\section*{Density of states as a constant-energy surface integral}

The density of states $g(E)$ is taken here per spin direction and per unit volume (length for $d=1$, area for $d=2$). The page derives $g(E)$ for any periodic crystal of independent electrons, then solves a one-orbital model of a two-dimensional channel in closed form.

\subsection*{General statement}

Take a crystal of volume $V$ with $N$ primitive cells of volume $v_c=V/N$ and Born--von Karman (periodic) boundary conditions. Each band $E_n(\mathbf k)$ then has $N$ allowed wavevectors in the Brillouin zone. The zone has volume $(2\pi)^d/v_c$, so the allowed points have density $V/(2\pi)^d$. For continuous bands, sums over these points become integrals as the crystal grows in all directions:
\begin{equation}
g(E)=\lim_{V\to\infty}\frac1V\sum_{n,\mathbf k}\delta\bigl(E-E_n(\mathbf k)\bigr)
=\sum_n\int_{\rm BZ}\frac{d^dk}{(2\pi)^d}\,\delta\bigl(E-E_n(\mathbf k)\bigr).
\label{eq:count}
\end{equation}
The limit is understood after integration against a continuous function of $E$ that vanishes outside a finite interval.

Let $S_n(E)$ be the surface $E_n(\mathbf k)=E$, and let $\nabla_{\mathbf k}E_n\neq0$ on it. The surfaces for $E$ and $E+dE$ are a distance $dE/|\nabla_{\mathbf k}E_n|$ apart along the normal, so $d^dk=dS\,dE/|\nabla_{\mathbf k}E_n|$. The delta function removes the energy integral:
\begin{equation}
g(E)=\sum_n\frac{1}{(2\pi)^d}\int_{S_n(E)}\frac{dS}{|\nabla_{\mathbf k}E_n|}.
\label{eq:surface}
\end{equation}
For $d=2$ the surface is a contour and $dS$ is its line element $d\ell$.

Two consequences follow.
\begin{itemize}
\item Integrating one band's term in \eqref{eq:count} over all energies gives the zone volume divided by $(2\pi)^d$, which is $1/v_c$: one state per spin per primitive cell.
\item Suppose a band is smooth near $S_n(E)$ and its gradient vanishes nowhere on it. Moving each point along $\nabla_{\mathbf k}E_n/|\nabla_{\mathbf k}E_n|^2$ then carries $S_n(E)$ smoothly into the neighbouring surfaces, and the band's contribution is a smooth function of energy. A singularity of $g$ therefore needs a point with $\nabla_{\mathbf k}E_n=0$ or a point where the band is not smooth.
\end{itemize}

\subsection*{The model: one orbital per cell}

Model the channel as a square lattice of spacing $a$ with one orbital per site, orthogonal orbitals, on-site energy zero and hopping element $-t$ between nearest neighbours, $t>0$. Bloch waves give
\begin{equation}
E(\mathbf k)=-2t(\cos k_xa+\cos k_ya)=-4t\cos p\,\cos q,
\label{eq:band}
\end{equation}
with $p=(k_x+k_y)a/2$ and $q=(k_x-k_y)a/2$.

\paragraph{Contour integral.} Take $-4t<E<0$ and set $s=-E/4t$, $\kappa^2=1-s^2$. The contour $\cos p\cos q=s$ is one closed curve around $\mathbf k=0$. In the coordinates $p,q$ lengths in $\mathbf k$ space carry a factor $\sqrt2/a$ and gradients a factor $a/\sqrt2$. Hence
\begin{equation}
\frac{d\ell}{|\nabla_{\mathbf k}E|}=\frac{2}{a^2}\,\frac{|dp|}{|\partial E/\partial q|}
=\frac{|dp|}{2a^2t\sqrt{\cos^2p-s^2}}.
\end{equation}
Trace the curve with an angle $\theta$ from $0$ to $2\pi$ through $\sin p=\kappa\sin\theta$ and $\sin q=\kappa\cos\theta/\cos p$. Then $\cos^2p-s^2=\kappa^2\cos^2\theta$ and $|dp|=\kappa|\cos\theta|\,d\theta/\cos p$, so
\begin{equation}
\oint\frac{d\ell}{|\nabla_{\mathbf k}E|}=\frac{1}{2a^2t}\int_0^{2\pi}\frac{d\theta}{\sqrt{1-\kappa^2\sin^2\theta}}
=\frac{2}{a^2t}\,K(\kappa^2).
\end{equation}
Here $K(m)=\int_0^{\pi/2}d\theta\,(1-m\sin^2\theta)^{-1/2}$ is the complete elliptic integral with parameter $m$. Division by $(2\pi)^2$ gives the density of states. Shifting $\mathbf k$ by $(\pi/a,\pi/a)$ reverses the sign of $E$, so $g$ is even and
\begin{equation}
g(E)=\frac{1}{2\pi^2a^2t}\,K\!\left(1-\frac{E^2}{16t^2}\right),\qquad 0<|E|<4t,
\label{eq:closed}
\end{equation}
with $g=0$ for $|E|>4t$.

\paragraph{Singularities.} The band is smooth, so singularities need a vanishing gradient: $\sin k_xa=\sin k_ya=0$.
\begin{itemize}
\item The minimum at $(0,0)$ and the maximum at $(\pi/a,\pi/a)$ lie at $E=\mp4t$. Since $K(0)=\pi/2$, $g$ jumps there between zero and $1/(4\pi a^2t)$.
\item At $(\pi/a,0)$ the second derivative is $-2ta^2$ along $k_x$ and $2ta^2$ along $k_y$; at $(0,\pi/a)$ the two values are interchanged. These are saddle points at $E=0$. From $K(1-s^2)\to\ln(4/s)$ for $s\to0^+$,
\begin{equation}
g(E)\to\frac{1}{2\pi^2a^2t}\ln\frac{16t}{|E|}\qquad(E\to0).
\label{eq:log}
\end{equation}
\end{itemize}

\subsection*{Numbers}

Assume $a=0.4$~nm and $t=0.5$~eV for the model. The step at the band edge is then 0.995 eV$^{-1}$\,nm$^{-2}$. Equations \eqref{eq:closed} and \eqref{eq:log} give, in the same unit:

\begin{center}
\begin{tabular}{ccc}
$E$ (eV) & closed form & logarithm \\
\hline
$-1.6$ & 1.11 & 1.02 \\
$-0.8$ & 1.49 & 1.46 \\
$-0.2$ & 2.34 & 2.34 \\
\end{tabular}
\end{center}

Let the Fermi level lie at the first energy. The Fermi contour is then nearly circular: its radius along $k_x$, $\arccos(2s-1)/a$, exceeds its radius along the diagonal, $\sqrt2\arccos(s)/a$, by 1.9\%. Near the minimum the band expands as $-4t+ta^2k^2$, and this parabola alone would give the edge value $1/(4\pi a^2t)$ at every energy above the minimum. The closed form exceeds that value by 11\%, a larger deviation than that of the radii. A nearly round contour thus does not fix $g$; the weight $1/|\nabla_{\mathbf k}E|$ is needed too.

The density of states $g(E)$ is plotted over the lower half of the band for $a=0.4$~nm and $t=0.5$~eV, together with the logarithm \eqref{eq:log} and the constant value from the parabola. The closed form starts at the parabola's value at the band edge, rises away from it with increasing energy and merges with the logarithm towards the band centre.

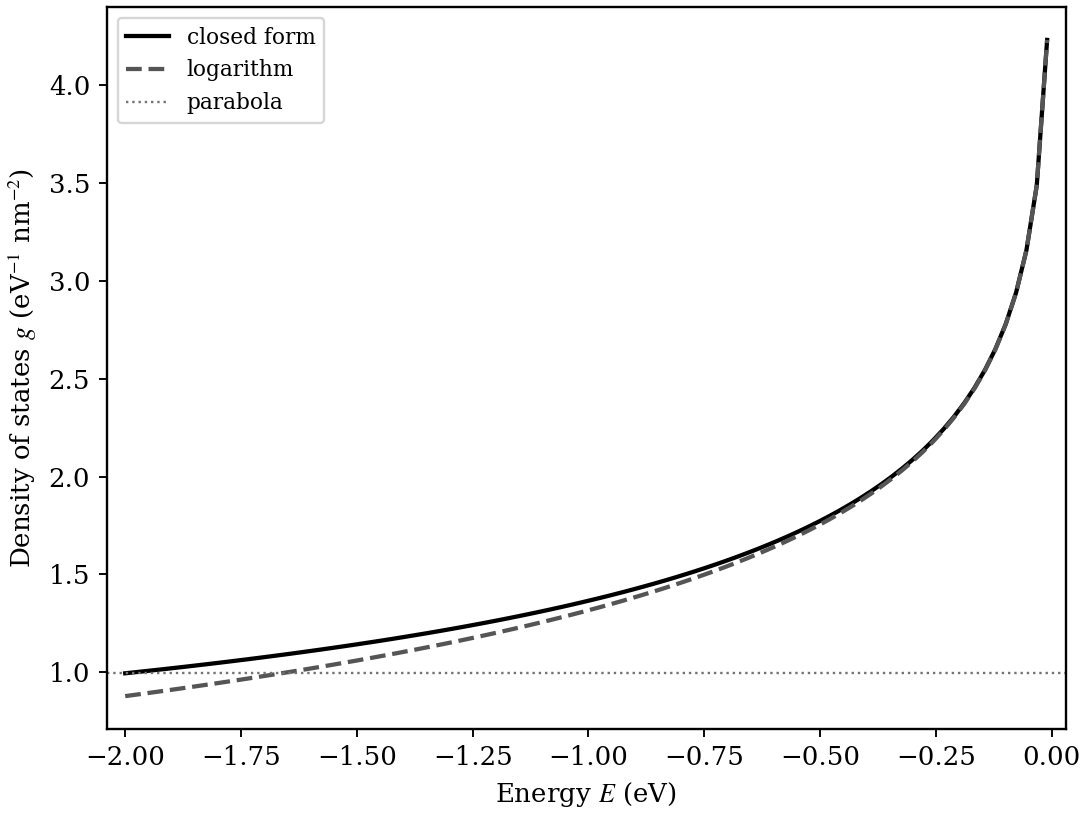

\subsection*{Comparison with direct counting}

Take a $3\times3$ cluster with periodic boundary conditions, in which every site has four distinct neighbours. Its allowed values of $k_xa$ and $k_ya$ are $0$ and $\pm2\pi/3$, with cosines $1$ and $-1/2$. The nine levels per spin are

\begin{center}
\begin{tabular}{cc}
Energy & Number of states \\
\hline
$-4t$ & 1 \\
$-t$ & 4 \\
$2t$ & 4 \\
\end{tabular}
\end{center}

Compare averages per state, $\langle E^r\rangle$, with the integrals $a^2\int E^r g(E)\,dE$:
\begin{itemize}
\item $r=0$: the integral is $(4/\pi^2)\int_0^1K(1-s^2)\,ds=1$, one state per spin per cell.
\item $r=1$: both sides vanish, the cluster because $-4-4+8=0$ and the integral because $g$ is even.
\item $r=2$: the cluster gives $(16+4+16)t^2/9=4t^2$. The integral is $(64t^2/\pi^2)\int_0^1s^2K(1-s^2)\,ds=4t^2$.
\item $r=3$: the cluster gives $-4t^3$, while the integral vanishes.
\end{itemize}

The agreement up to $r=2$ follows from \eqref{eq:band}. The power $E^r$ contains harmonics $e^{i(\mu k_x+\nu k_y)a}$ with integers $|\mu|,|\nu|\le r$. On an $L\times L$ cluster with $L\ge3$, a harmonic averages to zero unless $L$ divides both $\mu$ and $\nu$; over the full zone it averages to zero unless $\mu=\nu=0$. The two averages therefore coincide for every $r<L$. As $L$ grows, more and more moments of the discrete spectrum equal those of \eqref{eq:closed}, which is the counting limit in \eqref{eq:count} seen moment by moment.